\section{Fringing-field transit under a long transfer gate}

An electron that crosses the channel under a transfer gate is driven by the potential difference between the two regions beside the gate. The gate screens this difference, so the lateral field is smallest inside the channel. This appendix derives the potential, the minimum field and the drift transit time from a one-dimensional model of a buried channel. It then derives the effects of gate length, gate bias and velocity saturation.

\subsection{Premises and conventions}

The coordinate $x$ runs along the transfer direction, with $x=0$ at the centre of a gate of length $L$. Electrons enter at $x=-L/2$ and leave at $x=+L/2$. The electrostatic potential of the channel is $p(x)$, and a prime denotes $d/dx$. The electric field is $-p'$. Since the electron charge is negative, an electron is pushed towards higher $p$, and the symbol
\begin{equation}
E(x)=p'(x)
\label{eq:E}
\end{equation}
denotes the driving field, positive when it pushes electrons towards the exit. The premises are as follows.

\begin{enumerate}
\item The channel is a depleted layer of thickness $d$ and permittivity $\varepsilon$. Its potential depends on $x$ alone.
\item The layer couples to the gate through a capacitance per area $C_i$ and to the substrate through a capacitance per area $C_b$. The potentials of these electrodes, with contact potentials included, are $V_G$ and $V_B$. Lateral displacement flux runs within the layer alone.
\item The fixed charge per area $Q$, the capacitances, $d$ and $\varepsilon$ do not vary along the gate.
\item The transferred electrons are so few that their charge is left out of the Poisson equation.
\item The regions beside the gate hold the ends of the channel at fixed potentials, which differ by $V>0$.
\item Electrons move by drift with a constant mobility $\mu>0$, so that their velocity is $v=\mu E$. Diffusion is left out.
\end{enumerate}

\subsection{The screening equation}

Consider a slice of the layer between $x$ and $x+dx$, with unit width in the third direction. The lateral displacement is $-\varepsilon p'$. The net flux that leaves the slice through its two side faces is therefore
\begin{equation}
-\varepsilon d\,[p'(x+dx)-p'(x)]=-\varepsilon d\,p''\,dx .
\end{equation}
The flux that leaves towards the gate is $C_i(p-V_G)\,dx$, and the flux that leaves towards the substrate is $C_b(p-V_B)\,dx$. Gauss's law equates the sum of the three to the enclosed charge $Q\,dx$:
\begin{equation}
-\varepsilon d\,p''+C_i(p-V_G)+C_b(p-V_B)=Q .
\label{eq:gauss}
\end{equation}
The terms without derivatives are linear in $p$. They combine into $(C_i+C_b)(p-p_g)$ when
\begin{equation}
p_g=\frac{C_iV_G+C_bV_B+Q}{C_i+C_b},\qquad
s^2=\frac{\varepsilon d}{C_i+C_b}
\label{eq:pgs}
\end{equation}
are introduced. Division of Eq.~\eqref{eq:gauss} by $\varepsilon d$ then gives
\begin{equation}
p''=\frac{p-p_g}{s^2}.
\label{eq:ode}
\end{equation}
The constant $p_g$ is the potential at which a channel without lateral variation satisfies Gauss's law. The length $s$ is the screening length. It grows with the layer thickness and shrinks when either electrode couples more strongly.

\subsection{Potential between symmetric ends}

Let $p_g$ lie midway between the two end potentials:
\begin{equation}
p(-L/2)=p_g-\frac V2,\qquad p(L/2)=p_g+\frac V2 .
\label{eq:bc}
\end{equation}
The general solution of Eq.~\eqref{eq:ode} is
\begin{equation}
p-p_g=a\sinh\frac xs+b\cosh\frac xs .
\end{equation}
The sum of the two end conditions reads $2b\cosh(L/2s)=0$. The hyperbolic cosine is positive, so $b=0$. The difference of the conditions reads $2a\sinh(L/2s)=V$. With the abbreviation
\begin{equation}
u=\frac{L}{2s}
\end{equation}
the potential is
\begin{equation}
p(x)=p_g+\frac V2\,\frac{\sinh(x/s)}{\sinh u}.
\label{eq:p}
\end{equation}

This solution is unique. The difference $w$ of two solutions obeys $w''=w/s^2$ and vanishes at both ends. Multiplication by $w$ and integration by parts give
\begin{equation}
-\int_{-L/2}^{L/2}w'^2\,dx=\frac1{s^2}\int_{-L/2}^{L/2}w^2\,dx .
\end{equation}
The left side cannot be positive and the right side cannot be negative. Both are zero, and $w$ vanishes throughout.

\subsection{Minimum field}

Differentiation of Eq.~\eqref{eq:p} gives the driving field
\begin{equation}
E(x)=\frac{V}{2s}\,\frac{\cosh(x/s)}{\sinh u}.
\label{eq:field}
\end{equation}
It is positive everywhere, so the electron meets neither a barrier nor a pocket. The hyperbolic cosine has its sole minimum at zero argument, where it equals one. The minimum field therefore lies at the centre of the gate:
\begin{equation}
E_{\min}=\frac{V}{2s\,\sinh(L/2s)} .
\label{eq:emin}
\end{equation}
At the two ends the field has its largest value,
\begin{equation}
E_{\mathrm{end}}=\frac{V}{2s}\coth u .
\label{eq:eend}
\end{equation}
The ratio of the two is $E_{\mathrm{end}}/E_{\min}=\cosh u$. A longer gate or a shorter screening length thus makes the field less uniform.

For comparison, the mean field is $V/L$, because the integral of $E$ over the gate is $V$. Equation~\eqref{eq:emin} gives
\begin{equation}
\frac{E_{\min}}{V/L}=\frac{u}{\sinh u},
\end{equation}
which tends to one as $u\to0$ and to $2u\,e^{-u}$ as $u\to\infty$.

\subsection{Drift transit time}

The electron covers $dx$ in the time $dx/v=dx/(\mu E)$. The transit time is the sum of these intervals:
\begin{equation}
t=\int_{-L/2}^{L/2}\frac{dx}{\mu E(x)} .
\label{eq:tdef}
\end{equation}
Insertion of Eq.~\eqref{eq:field} and the substitution $x=sy$ give
\begin{equation}
t=\frac{2s^2\sinh u}{\mu V}\int_{-u}^{u}\frac{dy}{\cosh y}.
\label{eq:tint}
\end{equation}
One factor $s$ comes from the field and the other from $dx=s\,dy$.

The integral follows from the substitution $\tau=\tanh(y/2)$, for which
\begin{equation}
dy=\frac{2\,d\tau}{1-\tau^2},\qquad
\cosh y=\frac{1+\tau^2}{1-\tau^2}.
\end{equation}
The factors $1-\tau^2$ cancel, and the integrand becomes $2\,d\tau/(1+\tau^2)$. Integration from zero to $u$ defines the Gudermannian function
\begin{equation}
\operatorname{gd}(u)=\int_0^u\frac{dy}{\cosh y}
=2\arctan\!\left(\tanh\frac u2\right).
\label{eq:gd}
\end{equation}
The integrand is even in $y$, so the integral in Eq.~\eqref{eq:tint} is $2\operatorname{gd}(u)$. Hence
\begin{equation}
t=\frac{4s^2}{\mu V}\sinh u\,\operatorname{gd}(u),
\label{eq:tgd}
\end{equation}
or, written out in the original lengths,
\begin{equation}
\boxed{\;t=\frac{8s^2}{\mu V}\,\sinh\frac{L}{2s}\,
\arctan\!\left(\tanh\frac{L}{4s}\right)\;}
\label{eq:t}
\end{equation}
The factor $s^2/(\mu V)$ has the dimension of a time, since $\mu V$ has the dimension of length squared over time.

\subsection{Where the time is spent}

The same integral between $-b$ and $b$, with $0<b\le L/2$, gives the time spent within a distance $b$ of the centre. Its prefactor is that of the full transit time, so the fraction of the transit spent there is
\begin{equation}
f(b)=\frac{\operatorname{gd}(b/s)}{\operatorname{gd}(u)} .
\label{eq:frac}
\end{equation}
To see what happens when the gate is lengthened, rewrite the Gudermannian function as
\begin{equation}
\operatorname{gd}(u)=\frac\pi2-2\arctan(e^{-u}).
\label{eq:gd2}
\end{equation}
Both sides vanish at $u=0$. The derivative of the right side is $2e^{-u}/(1+e^{-2u})=1/\cosh u$, which is also the derivative of the left side. The two sides are therefore equal for all $u$.

Equation~\eqref{eq:gd2} shows that $\operatorname{gd}(u)$ rises towards $\pi/2$ and stays below it. At fixed $b$ the fraction in Eq.~\eqref{eq:frac} therefore falls towards the positive limit $(2/\pi)\operatorname{gd}(b/s)$ as $L$ grows. However long the gate, a fixed region around the centre retains at least this share of the transit time.

\subsection{Short and long gates}

For small $u$ the two factors of Eq.~\eqref{eq:tgd} have the series
\begin{align}
\sinh u&=u+\frac{u^3}{6}+\frac{u^5}{120}+\dots,\\
\operatorname{gd}(u)&=u-\frac{u^3}{6}+\frac{u^5}{24}+\dots .
\end{align}
The second series follows from term-by-term integration of $1/\cosh y=1-y^2/2+5y^4/24+\dots$. In the product the terms in $u^4$ cancel. The coefficient of $u^6$ is $1/120+1/24-1/36=1/45$. With $4s^2u^2=L^2$ this gives
\begin{equation}
t=\frac{L^2}{\mu V}\left[1+\frac{u^4}{45}+O(u^6)\right].
\label{eq:short}
\end{equation}
The leading term is the transit time in a uniform field $V/L$. The first correction from screening is of fourth order in $L/s$.

The uniform field also sets a lower bound at every gate length. The Cauchy--Schwarz inequality gives
\begin{equation}
L^2=\left(\int_{-L/2}^{L/2}\sqrt E\,\frac{1}{\sqrt E}\,dx\right)^2
\le\int_{-L/2}^{L/2}E\,dx\int_{-L/2}^{L/2}\frac{dx}{E}=V\mu t .
\end{equation}
Therefore $t\ge L^2/(\mu V)$, with equality for a constant field. The field of Eq.~\eqref{eq:field} varies with $x$, so here the inequality is strict.

For the opposite limit, insert $\sinh u=e^u(1-e^{-2u})/2$ and Eq.~\eqref{eq:gd2} into Eq.~\eqref{eq:tgd}:
\begin{equation}
t=\frac{\pi s^2}{\mu V}\,e^{L/2s}\,
\left(1-e^{-2u}\right)\left[1-\frac4\pi\arctan(e^{-u})\right].
\label{eq:longfull}
\end{equation}
Both correction factors lie between zero and one and tend to one as $u\to\infty$. The long-gate limit
\begin{equation}
t_\infty=\frac{\pi s^2}{\mu V}\,e^{L/2s}
\label{eq:long}
\end{equation}
is thus an upper bound to the transit time as well as its asymptote.

The sensitivity to gate length follows from the logarithmic derivative of Eq.~\eqref{eq:tgd} at fixed $s$, $\mu$ and $V$:
\begin{equation}
\frac{\partial\ln t}{\partial L}=\frac1{2s}
\left[\coth u+\frac{1}{\cosh u\,\operatorname{gd}(u)}\right]>\frac1{2s}.
\label{eq:slope}
\end{equation}
The inequality holds because $\coth u>1$ and the second term is positive. Integration over an added length $\Delta L$ shows that the transit time grows by more than the factor $e^{\Delta L/2s}$.

\subsection{Gate potential away from the midpoint}

The symmetric condition of Eq.~\eqref{eq:bc} fixes $p_g$ relative to the ends. Let the midpoint of the end potentials now lie at $p_g+\delta$, so that the ends are at $p_g+\delta\mp V/2$. The range $|\delta|<V/2$ means that $p_g$ lies between the end potentials. By linearity, an even solution with the value $\delta$ at both ends is added to Eq.~\eqref{eq:p}:
\begin{equation}
p=p_g+\frac V2\frac{\sinh(x/s)}{\sinh u}
+\delta\,\frac{\cosh(x/s)}{\cosh u}.
\label{eq:poff}
\end{equation}
Define $\eta$ by
\begin{equation}
\tanh\eta=\frac{2\delta}{V}\tanh u .
\label{eq:eta}
\end{equation}
Since $|\delta|<V/2$, the right side is smaller in magnitude than $\tanh u$, and $|\eta|<u$. The derivative of Eq.~\eqref{eq:poff} becomes
\begin{align}
E&=\frac{V}{2s\sinh u}\left[\cosh\frac xs+\tanh\eta\,\sinh\frac xs\right]
\nonumber\\
&=\frac{V}{2s\sinh u\,\cosh\eta}\,\cosh\!\left(\frac xs+\eta\right),
\label{eq:Eoff}
\end{align}
where the second line uses the addition theorem of the hyperbolic cosine. The minimum lies at $x=-s\eta$, inside the gate, and equals
\begin{equation}
E_{\min}(\delta)=\frac{V}{2s\sinh u\,\cosh\eta}.
\end{equation}
At this point $E'=p''=0$, and Eq.~\eqref{eq:ode} shows that $p=p_g$ there.

Integration of $1/(\mu E)$ with the shifted variable $x/s+\eta$ gives
\begin{equation}
t(\delta)=\frac{2s^2\sinh u\,\cosh\eta}{\mu V}
\left[\operatorname{gd}(u+\eta)+\operatorname{gd}(u-\eta)\right].
\label{eq:toff}
\end{equation}
For $\delta=0$ this returns Eq.~\eqref{eq:tgd}.

The midpoint setting gives the shortest transit within this range of $\delta$. To prove it, use the first line of Eq.~\eqref{eq:Eoff} and average the integrand over $y$ and $-y$, which leaves the integral over the symmetric interval unchanged:
\begin{align}
\int_{-u}^{u}\frac{dy}{\cosh y+\tanh\eta\,\sinh y}
&=\int_{-u}^{u}\frac{\cosh y\,dy}{\cosh^2y-\tanh^2\eta\,\sinh^2y}
\nonumber\\
&\ge\int_{-u}^{u}\frac{dy}{\cosh y}.
\end{align}
The denominator in the middle is positive and no larger than $\cosh^2y$, which proves the inequality. It is strict for $\delta\ne0$. The factor $1/\cosh\eta$ likewise makes the minimum field largest at $\delta=0$.

If $p_m$ denotes the midpoint of the end potentials, the optimum requires $p_g=p_m$. Equation~\eqref{eq:pgs} converts this into the gate potential
\begin{equation}
V_G=p_m+\frac{C_b(p_m-V_B)-Q}{C_i}.
\end{equation}

\subsection{Velocity saturation}

Replace the constant-mobility premise by the velocity law
\begin{equation}
v=\frac{\mu E}{1+\mu E/v_s},
\label{eq:vsat}
\end{equation}
in which $v_s$ is the saturation velocity. Its reciprocal separates into two terms, $1/v=1/(\mu E)+1/v_s$. Integration over the gate gives
\begin{equation}
t_s=t+\frac{L}{v_s}.
\label{eq:tsat}
\end{equation}
The added time does not depend on the field profile. It grows linearly with $L$, whereas $t$ grows exponentially for $L\gg s$. The ratio of the added time to $t$ therefore tends to zero as the gate is lengthened at fixed $s$, $V$, $\mu$ and $v_s$.

\subsection{Numerical illustration}

Consider a model buried channel with screening length $s=$ 300 nm under a gate of length $L=$ 1800 nm. The end potentials differ by $V=$ 1 V, and $p_g$ lies at their midpoint. The mobility is assumed to be 800 cm$^2$/(V\,s), and the saturation velocity is assumed to be 100 nm/ps. These choices give $u=$ 3.

Equation~\eqref{eq:emin} yields a minimum field of 1660 V/cm. The mean field $V/L$ is 5560 V/cm, and the field at the ends is 1.67 × 10⁴ V/cm. The drift transit time from Eq.~\eqref{eq:t} is
\begin{equation}
t=\text{66.3 ps}.
\end{equation}
It lies between the uniform-field bound $L^2/(\mu V)$ of 40.5 ps and the long-gate bound of Eq.~\eqref{eq:long}, which is 71.0 ps. By Eq.~\eqref{eq:frac}, the electron spends 58.8 per cent of this time within one screening length of the centre.

Gate length $L$ is varied in the plot of the drift transit time and its two bounds, with $s=$ 300 nm, $V=$ 1 V and $\mu=$ 800 cm$^2$/(V\,s) held fixed and $p_g$ at the midpoint. The transit time follows the uniform-field bound for short gates and then bends upwards to join the long-gate limit, which is a straight line on the logarithmic time scale.

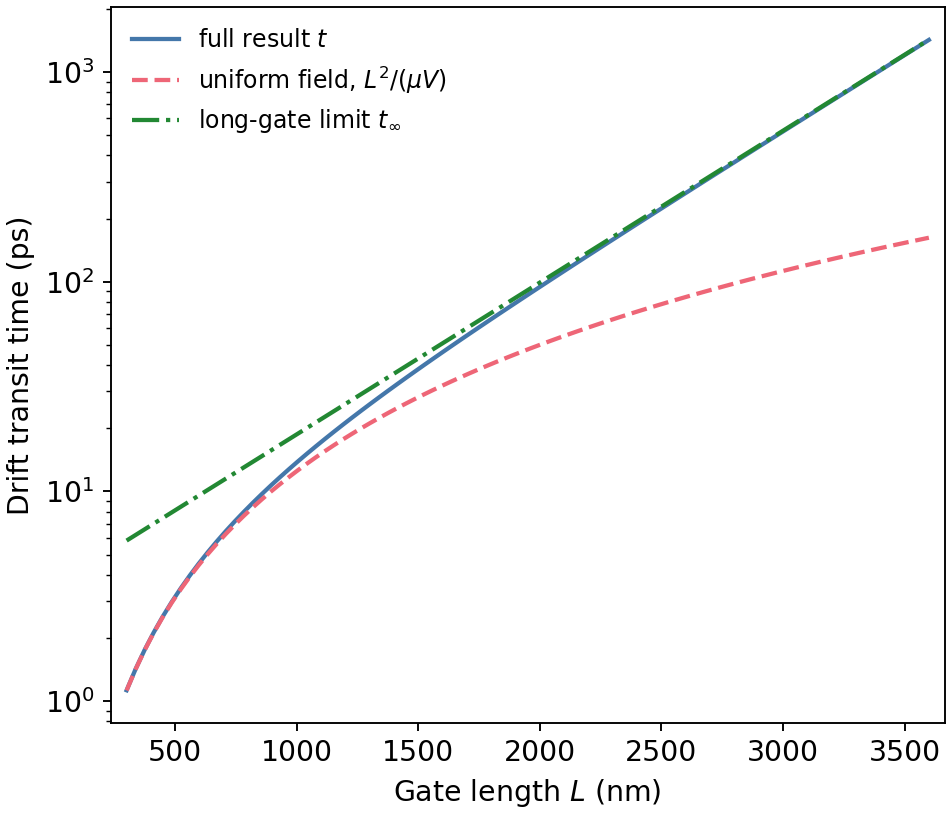

With the velocity law of Eq.~\eqref{eq:vsat}, the term $L/v_s$ adds 18 ps, and the transit time becomes 84.3 ps. If instead the constant-mobility law is kept and the gate bias is changed so that $\delta=$ 0.25 V, Eq.~\eqref{eq:toff} gives 75.7 ps. The shift away from the midpoint lengthens the transit, as the inequality for $t(\delta)$ requires. All these times are results of the model with its assumed mobility and saturation velocity.